# Sixth-power relaxation of adhesive thickness waves under an elastic wafer

## 1. System, conventions and premises

A carrier fills $z<0$. An adhesive layer fills $0<z<H(x,y,t)$. A wafer of thickness $d$ lies on the layer. Write

$$H=h+w(x,y,t),$$

where $h$ is the mean thickness and $w$ is the upward deflection of the wafer, with zero mean.

The operator $\nabla=(\partial_x,\partial_y)$ acts in the plane, and bold vectors lie in the plane. Subscripts on $w$ denote partial derivatives. Pressure is positive in compression. A thickness wave is

$$w=a(t)\cos kX,\qquad X=x\cos\theta+y\sin\theta,$$

with amplitude $a$, wavenumber $k$, wavelength $\lambda=2\pi/k$ and direction $\theta$. Its decay rate is that of the amplitude, $-\dot a/a$.

- **P1. Carrier.** It is rigid and flat. The stack has no edge: all fields are periodic in the plane, and $\langle\cdot\rangle$ is the mean over one cell.
- **P2. Adhesive.** It is an incompressible Newtonian liquid. Its viscosity $\eta$ is uniform in space and may depend on time. It fills the gap and does not slip on either face.
- **P3. Wafer.** It is a linear elastic Kirchhoff plate of uniform thickness, flat when unloaded. Normals to the mid-plane stay straight and normal, and the stress $\sigma_{zz}$ is set to zero in the elastic energy. The mid-plane is neither prestressed nor displaced in its own plane. The crystal is cubic, with $x$, $y$, $z$ along [100], [010], [001].
- **P4. Load.** The back face of the wafer bears a uniform pressure $p_a$ and no shear.
- **P5. Omitted effects.** Inertia, gravity, surface forces, thermal expansion and shrinkage are left out. The elastic constants do not change with time.
- **P6. Scales.** Waves are long, $kh\ll1$ and $kd\ll1$. Amplitudes are small, $|w|\ll h$ and $|w|\ll d$.

These premises are the range of validity of the result.

## 2. The wafer: pressure from deflection

Let $\zeta$ be the height above the mid-plane, $-d/2\le\zeta\le d/2$. A normal tilts with the local slope, so by P3 the in-plane displacement is $\mathbf u=-\zeta\nabla w$. The tensor strains are

$$e_{xx}=-\zeta w_{xx},\qquad e_{yy}=-\zeta w_{yy},\qquad e_{xy}=-\zeta w_{xy},\tag{1}$$

and $e_{xz}=e_{yz}=0$. The elastic energy density of a cubic crystal is then

$$f=\tfrac12C_{11}(e_{xx}^2+e_{yy}^2+e_{zz}^2)+C_{12}(e_{xx}e_{yy}+e_{yy}e_{zz}+e_{zz}e_{xx})+2C_{44}e_{xy}^2 .$$

The condition $\sigma_{zz}=\partial f/\partial e_{zz}=0$ gives $e_{zz}=-(C_{12}/C_{11})(e_{xx}+e_{yy})$. Substitute:

$$f=\tfrac12Q_1(e_{xx}^2+e_{yy}^2)+Q_2e_{xx}e_{yy}+2C_{44}e_{xy}^2,$$

$$Q_1=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_2=C_{12}-\frac{C_{12}^2}{C_{11}} .$$

Insert (1) and integrate through the thickness, using $\int\zeta^2\,\mathrm d\zeta=d^3/12$. The bending energy per unit area is

$$F=\frac{d^3}{24}\left[Q_1(w_{xx}^2+w_{yy}^2)+2Q_2w_{xx}w_{yy}+4C_{44}w_{xy}^2\right].\tag{2}$$

The liquid pushes the wafer up with pressure $p$, and the load pushes it down with $p_a$. Without inertia the wafer is in equilibrium at each instant. The principle of virtual work for these normal loads reads

$$\delta\langle F\rangle=\langle(p-p_a)\,\delta w\rangle .$$

The work of the liquid's shear traction is added in Section 6. Integrate each term of $\delta\langle F\rangle$ by parts twice; the boundary terms cancel by periodicity. Since $\delta w$ is arbitrary,

$$p-p_a=\mathcal Lw\equiv\frac{d^3}{12}\left[Q_1(w_{xxxx}+w_{yyyy})+2(Q_2+2C_{44})\,w_{xxyy}\right].\tag{3}$$

The right side has zero mean, so $\langle p\rangle=p_a$.

On a wave, $\partial_x^2$ becomes $-k^2\cos^2\theta$ and $\partial_y^2$ becomes $-k^2\sin^2\theta$. Use $\cos^4\theta+\sin^4\theta=1-\tfrac12\sin^22\theta$ and $2\cos^2\theta\sin^2\theta=\tfrac12\sin^22\theta$. Then $\mathcal Lw=Bk^4w$, with the bending stiffness

$$B(\theta)=\frac{d^3}{12}\left[C_{11}-\frac{C_{12}^2}{C_{11}}+\tfrac12\,(C_{12}+2C_{44}-C_{11})\sin^22\theta\right].\tag{4}$$

For the same wave (2) becomes $F=\tfrac12Bk^4w^2$. A stable crystal has positive elastic energy, so $B>0$.

For an isotropic solid $C_{11}-C_{12}=2C_{44}$, and the angular term vanishes. Equation (4) then reduces to $B=Ed^3/[12(1-\nu^2)]$, with Young's modulus $E$ and Poisson's ratio $\nu$.

## 3. The layer: flow from pressure

Let $\mathbf v$ be the in-plane velocity and $v_z$ the vertical velocity. By P2 and P5 they obey the Stokes equations:

$$\nabla p=\eta(\nabla^2+\partial_z^2)\mathbf v,\qquad \partial_zp=\eta(\nabla^2+\partial_z^2)v_z,\qquad \nabla\cdot\mathbf v+\partial_zv_z=0.\tag{5}$$

### Reduction for a thin layer

Fields vary over $1/k$ in the plane and over $h$ across the layer. Let $V$ be the scale of $\mathbf v$.

1. Incompressibility gives $v_z\sim khV$.
2. In the first equation, $\nabla^2\mathbf v$ is of order $(kh)^2$ relative to $\partial_z^2\mathbf v$.
3. The same equation sets the pressure variation along the layer at $\eta V/(kh^2)$.
4. The second equation sets the pressure variation across the layer at $\eta kV$. This is of order $(kh)^2$ relative to the variation along it.
5. The viscous normal stress $2\eta\,\partial_zv_z$ is also of order $\eta kV$. At leading order the normal load on the wafer is therefore $p$, as used in (3).

At leading order in $kh$, then, $p$ is independent of $z$, and

$$\eta\,\partial_z^2\mathbf v=\nabla p.\tag{6}$$

### Velocity, flux and shear stress

No slip requires $\mathbf v=0$ at $z=0$ and $\mathbf v=\mathbf U$ at $z=H$, where $\mathbf U$ is the in-plane velocity of the wafer's bonded face. Integrate (6) twice:

$$\mathbf v=\frac{z(z-H)}{2\eta}\nabla p+\frac zH\,\mathbf U.\tag{7}$$

Define the volume flux per unit width, $\mathbf q=\int_0^H\mathbf v\,\mathrm dz$, and the shear stress at the top, $\boldsymbol\tau=\eta\,\partial_z\mathbf v|_{z=H}$. With $\int_0^Hz(z-H)\,\mathrm dz=-H^3/6$,

$$\mathbf q=-\frac{H^3}{12\eta}\nabla p+\frac H2\mathbf U,\qquad \boldsymbol\tau=\frac H2\nabla p+\frac\eta H\mathbf U.\tag{8}$$

### Conservation of volume

Integrate the last equation of (5) across the layer, with $v_z=0$ on the carrier. The Leibniz rule gives

$$v_z(H)=-\nabla\cdot\mathbf q+\mathbf U\cdot\nabla H .$$

The top of the liquid moves with the wafer, so $v_z(H)=\partial_tH+\mathbf U\cdot\nabla H$. Equate the two expressions:

$$\partial_tH+\nabla\cdot\mathbf q=0.\tag{9}$$

A divergence has zero mean over the cell. Hence $h=\langle H\rangle$ is constant in time.

### Motion of the bonded face

The bonded face lies at $\zeta=-d/2$. Its displacement is $(d/2)\nabla w$, so

$$\mathbf U=\frac d2\,\nabla\partial_tw.\tag{10}$$

For a small wave, the term of $\mathbf q$ that contains $\mathbf U$ contributes to (9)

$$\nabla\cdot\left(\tfrac12h\mathbf U\right)=-\beta\,\partial_tw,\qquad \beta=\tfrac14(kh)(kd).$$

By P6, $\beta\ll1$. At leading order we set $\mathbf U=0$; Section 6 restores it.

## 4. The decay rate

Insert the pressure (3) in the flux (8), and the flux in (9). The load $p_a$ has no gradient and drops out:

$$\partial_tw=\nabla\cdot\left[\frac{(h+w)^3}{12\eta}\,\nabla\mathcal Lw\right].\tag{11}$$

Expand $(h+w)^3=h^3(1+3w/h+\dots)$. The factor $\nabla\mathcal Lw$ is already of first order in $w$. To first order, therefore,

$$\partial_tw=\frac{h^3}{12\eta}\,\nabla^2\mathcal Lw.\tag{12}$$

This equation is linear, and its coefficients do not depend on position. Each Fourier component of a thickness profile evolves independently, so it suffices to follow one wave.

For $w=a\cos kX$, the pressure, the flux along $X$ and the volume balance are in turn

$$p-p_a=Bk^4a\cos kX,$$

$$q=\frac{Bh^3k^5}{12\eta}\,a\sin kX,$$

$$\dot a\cos kX=-\partial_Xq=-\frac{Bh^3k^6}{12\eta}\,a\cos kX .$$

Thus

$$\boxed{\;\dot a=-\Gamma a,\qquad \Gamma=\frac{Bh^3k^6}{12\eta}\;}\tag{13}$$

At constant viscosity $a(t)=a(0)\exp(-\Gamma t)$, with relaxation time

$$\frac1\Gamma=\frac{12\eta}{Bh^3}\left(\frac{\lambda}{2\pi}\right)^6 .$$

Consequences:

- **Sign.** The pressure is highest where the layer is thickest. Liquid flows from crests to troughs, and $\Gamma>0$ for each $k>0$.
- **Exponent.** Bending supplies four powers of $k$, the pressure gradient one, and the divergence of the flux one. Doubling the wavelength multiplies the relaxation time by $2^6=64$.
- **Load.** The rate does not contain $p_a$. Raising a uniform load does not speed up the levelling.
- **Compression.** The lowest pressure in the layer is $p_a-Bk^4|a|$. The liquid is in compression everywhere if $p_a>Bk^4|a|$.

## 5. Energy balance

The rate also follows from equating the loss of bending energy to the viscous dissipation. Since $F=\tfrac12Bk^4w^2$ and $\langle\cos^2kX\rangle=\tfrac12$,

$$\langle F\rangle=\tfrac14Bk^4a^2 .$$

The load does no net work, because the mean thickness is constant.

In the thin layer the dissipation per unit volume is $\eta|\partial_z\mathbf v|^2$. From (7) with $\mathbf U=0$ and $H=h$, the shear rate is $\partial_z\mathbf v=(2z-h)\nabla p/(2\eta)$. With $\int_0^h(2z-h)^2\,\mathrm dz=h^3/3$, the mean dissipation per unit area is

$$D=\frac{h^3}{12\eta}\left\langle|\nabla p|^2\right\rangle=\frac{B^2h^3k^{10}a^2}{24\eta}.$$

The balance $\mathrm d\langle F\rangle/\mathrm dt=-D$ reads

$$\tfrac12Bk^4a\dot a=-\frac{B^2h^3k^{10}a^2}{24\eta},$$

which is (13) again. The stored energy decays at the rate $2\Gamma$.

## 6. Size of two dropped terms

Each term is restored with the other left out, at first order in $a$.

### Finite layer thickness

Keep $\mathbf U=0$ and the plate equation (3), but solve (5) without expanding in $\kappa=kh$. At first order in $a$, the upper boundary conditions apply at $z=h$. Put

$$v_z=W(z)\cos kX,\qquad v_X=-\frac{W'(z)}k\sin kX,\qquad p=p_a+\Pi(z)\cos kX,$$

where a prime denotes $\mathrm d/\mathrm dz$. This form satisfies incompressibility. The two momentum equations become

$$\Pi=\frac{\eta}{k^2}\,(W'''-k^2W'),\qquad \Pi'=\eta\,(W''-k^2W).$$

Eliminate $\Pi$:

$$W''''-2k^2W''+k^4W=0 .$$

With $\xi=kz$, the solutions are combinations of $\sinh\xi$, $\cosh\xi$, $\xi\sinh\xi$ and $\xi\cosh\xi$. The conditions $W(0)=W'(0)=0$ leave the two combinations $\sinh\xi-\xi\cosh\xi$ and $\xi\sinh\xi$. The condition $W'(h)=0$ fixes their ratio:

$$W=A\left[(\sinh\kappa+\kappa\cosh\kappa)(\sinh\xi-\xi\cosh\xi)+\kappa\sinh\kappa\;\xi\sinh\xi\right],$$

with $A$ independent of position. At the wafer,

$$W(h)=A(\sinh^2\kappa-\kappa^2),\qquad \Pi(h)=-2\eta kA(\sinh\kappa\cosh\kappa+\kappa).$$

The viscous normal stress vanishes there, because $W'(h)=0$. The plate equation gives $\Pi(h)=Bk^4a$, and the motion of the boundary gives $W(h)=\dot a$. Divide to remove $A$. The decay rate is

$$\Gamma_\kappa=\frac{Bk^3}{2\eta}\,\frac{\sinh^2\kappa-\kappa^2}{\sinh\kappa\cosh\kappa+\kappa}.$$

For small $\kappa$ the numerator of the last fraction is $\tfrac13\kappa^4(1+\tfrac2{15}\kappa^2+\dots)$ and its denominator is $2\kappa(1+\tfrac13\kappa^2+\dots)$. Hence

$$\Gamma_\kappa=\Gamma\left[1-\tfrac15\kappa^2+O(\kappa^4)\right].\tag{14}$$

### In-plane motion of the bonded face

Return to the thin-layer equations, and keep both $\mathbf U$ and the shear traction. The liquid exerts the traction $-\boldsymbol\tau$ on the bonded face, whose virtual displacement is $(d/2)\nabla\delta w$. After an integration by parts, the added virtual work is $(d/2)\langle(\nabla\cdot\boldsymbol\tau)\,\delta w\rangle$. Equation (3) becomes

$$\mathcal Lw=p-p_a+\frac d2\,\nabla\cdot\boldsymbol\tau .$$

Put $p-p_a=P\cos kX$. By (10), $U=-\tfrac12kd\,\dot a\sin kX$. With (8), the volume balance and the plate equation read

$$(1-\beta)\,\dot a=-\frac{h^3k^2}{12\eta}P,\qquad Bk^4a=(1-\beta)P-\frac{\eta d^2k^2}{4h}\,\dot a .$$

Eliminate $P$, and use $h^2d^2k^4/48=\beta^2/3$:

$$Bk^4a=-\frac{12\eta}{h^3k^2}\left[(1-\beta)^2+\tfrac13\beta^2\right]\dot a .$$

The decay rate is

$$\Gamma_\beta=\frac{\Gamma}{(1-\beta)^2+\tfrac13\beta^2}=\Gamma\left[1+2\beta+O(\beta^2)\right].\tag{15}$$

Both (14) and (15) reduce to (13) in the limit P6.

## 7. Freezing by cooling or cure

### Accumulated fluidity

The Stokes equations contain no time derivative. Equation (13) therefore holds at each instant with the current viscosity $\eta(t)$. Separate the variables and integrate:

$$a(t)=a(0)\exp\left[-\frac{Bh^3k^6}{12}\,\Phi(t)\right],\qquad \Phi(t)=\int_0^t\frac{\mathrm dt'}{\eta(t')}.\tag{16}$$

The viscosity history enters through the single quantity $\Phi$, the accumulated fluidity. Two schedules with equal $\Phi$ leave the same profile.

Model solidification as a rise of $\eta$ fast enough that $\Phi$ tends to a finite limit $\Phi_\infty$. Two such models follow.

**Cure.** Let $\eta=\eta_0(1-t/t_g)^{-n}$ with $n>0$, and let flow stop at the gel time $t_g$. Then

$$\Phi_\infty=\frac1{\eta_0}\int_0^{t_g}\left(1-\frac t{t_g}\right)^n\mathrm dt=\frac{t_g}{(n+1)\,\eta_0}.$$

**Cooling of a thermoplastic.** Let $\eta=\eta_0$ during a hold of length $t_h$. Afterwards let $\eta=\eta_0\exp[(t-t_h)/t_c]$, with a time constant $t_c$. Then

$$\Phi_\infty=\frac{t_h}{\eta_0}+\frac1{\eta_0}\int_0^\infty\exp\left(-\frac{t'}{t_c}\right)\mathrm dt'=\frac{t_h+t_c}{\eta_0}.\tag{17}$$

### The cutoff wavelength

By (16), the fraction of the amplitude that survives solidification is

$$\boxed{\;S=\frac{a(\infty)}{a(0)}=\exp\left[-\left(\frac{\lambda_c}{\lambda}\right)^6\right],\qquad \lambda_c=2\pi\left(\frac{Bh^3\Phi_\infty}{12}\right)^{1/6}\;}\tag{18}$$

A wave at the cutoff $\lambda_c$ keeps $1/e$ of its amplitude.

- **Long waves are frozen in.** The inequality $1-\exp(-s)\le s$ gives $1-S\le(\lambda_c/\lambda)^6$. A wave with $\lambda\ge2\lambda_c$ loses at most $1/64$ of its amplitude.
- **Width of the cutoff.** Inverting (18) gives $\lambda=\lambda_c[\ln(1/S)]^{-1/6}$. One tenth survives at 0.870 $\lambda_c$, and nine tenths survive at 1.46 $\lambda_c$.
- **Scaling.** Since $B\propto d^3$, the cutoff scales as $\lambda_c\propto(dh)^{1/2}\Phi_\infty^{1/6}$. Doubling it takes 64 times the accumulated fluidity, or 4 times the layer thickness.
- **Transfer in thinning.** Treat the solidified layer as rigid, and let the back of the wafer be ground to a plane $z=z_0$ parallel to the carrier. The remaining wafer thickness is $z_0-h-w$. Each frozen wave reappears in it with equal amplitude and opposite sign.

## 8. Numerical illustration

Take a (001) silicon wafer of thickness $d$ = 775 µm on a thermoplastic layer of mean thickness $h$ = 20 µm.

The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Their temperature is not stated, and we assume that they apply throughout the schedule.

The adhesive and the process are a model, with these assumed parameters:

- viscosity during the hold, $\eta_0$ = 1000 Pa s;
- hold time, $t_h$ = 300 s;
- time constant of the viscosity rise on cooling, $t_c$ = 60 s;
- uniform load, $p_a$ = 0.3 MPa;
- initial amplitude of each wave, taken one at a time, $a(0)$ = 0.5 µm.

The times, cutoffs and amplitudes below belong to this model.

**Stiffness.** Equation (4) gives $B$ = 5.47 N m for a wave along [100], where $\theta=0$. It gives $B$ = 6.58 N m along [110], where $\theta=\pi/4$.

**Cutoff.** Equation (17) gives $\Phi_\infty$ = 0.360 Pa⁻¹. By (18), $\lambda_c$ = 20.8 mm along [100] and $\lambda_c$ = 21.4 mm along [110]. The sixth root turns a stiffness ratio of 1.20 into a cutoff ratio of 1.03.

**Waves along [110].** The relaxation time is that of (13) during the hold, and $S$ follows from (18).

| $\lambda$ (mm) | $1/\Gamma$ (s) | $S$ | Frozen amplitude (nm) |
|---|---|---|---|
| 15 | 42.2 | 1.97 × 10⁻⁴ | 0.0987 |
| 20 | 237 | 0.219 | 110 |
| 25 | 905 | 0.672 | 336 |
| 30 | 2700 | 0.875 | 438 |
| 40 | 1.52 × 10⁴ | 0.977 | 488 |
| 60 | 1.73 × 10⁵ | 0.998 | 499 |

**Parameters of the premises.** The amplitude ratio is $a(0)/h$ = 0.025. The shortest wave of the table has the largest wavenumber, with $kh$ = 0.0084 and $kd$ = 0.32. For this wave, within the plate model P3, the term in (14) lowers the rate by a fraction 1.4 × 10⁻⁵, and the term in (15) raises it by a fraction 0.0014. Its initial pressure amplitude, $Bk^4a(0)$ = 0.101 MPa, is below $p_a$, so the layer stays in compression.

**Outcome.** The schedule removes more than 99 percent of the 15 mm wave and leaves more than nine tenths of the 40 mm and 60 mm waves. Moving the cutoff to 60 mm would take 480 times the accumulated fluidity, which is a hold of 1.73 × 10⁵ s at the same viscosity. With the assumed hold of 300 s, that wave is frozen in at an amplitude of 499 nm, and grinding to a plane copies it into the thickness of the silicon.

The surviving fraction $S$ of (18) climbs from one tenth to nine tenths within a factor of 1.67 in wavelength, and the curves for [100] and [110] nearly coincide. They are drawn for $d$ = 775 µm, $h$ = 20 µm and the assumed schedule, with the waves of the table as points. A tenfold hold of 3000 s, at the same $\eta_0$ and $t_c$, moves the cutoff along [110] only from 21.4 mm to 30.6 mm.

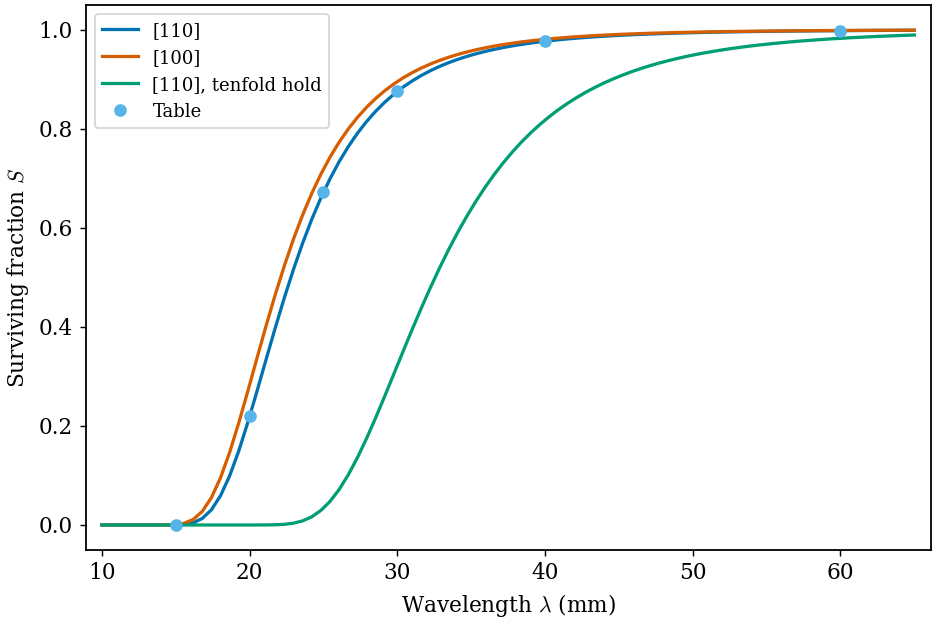

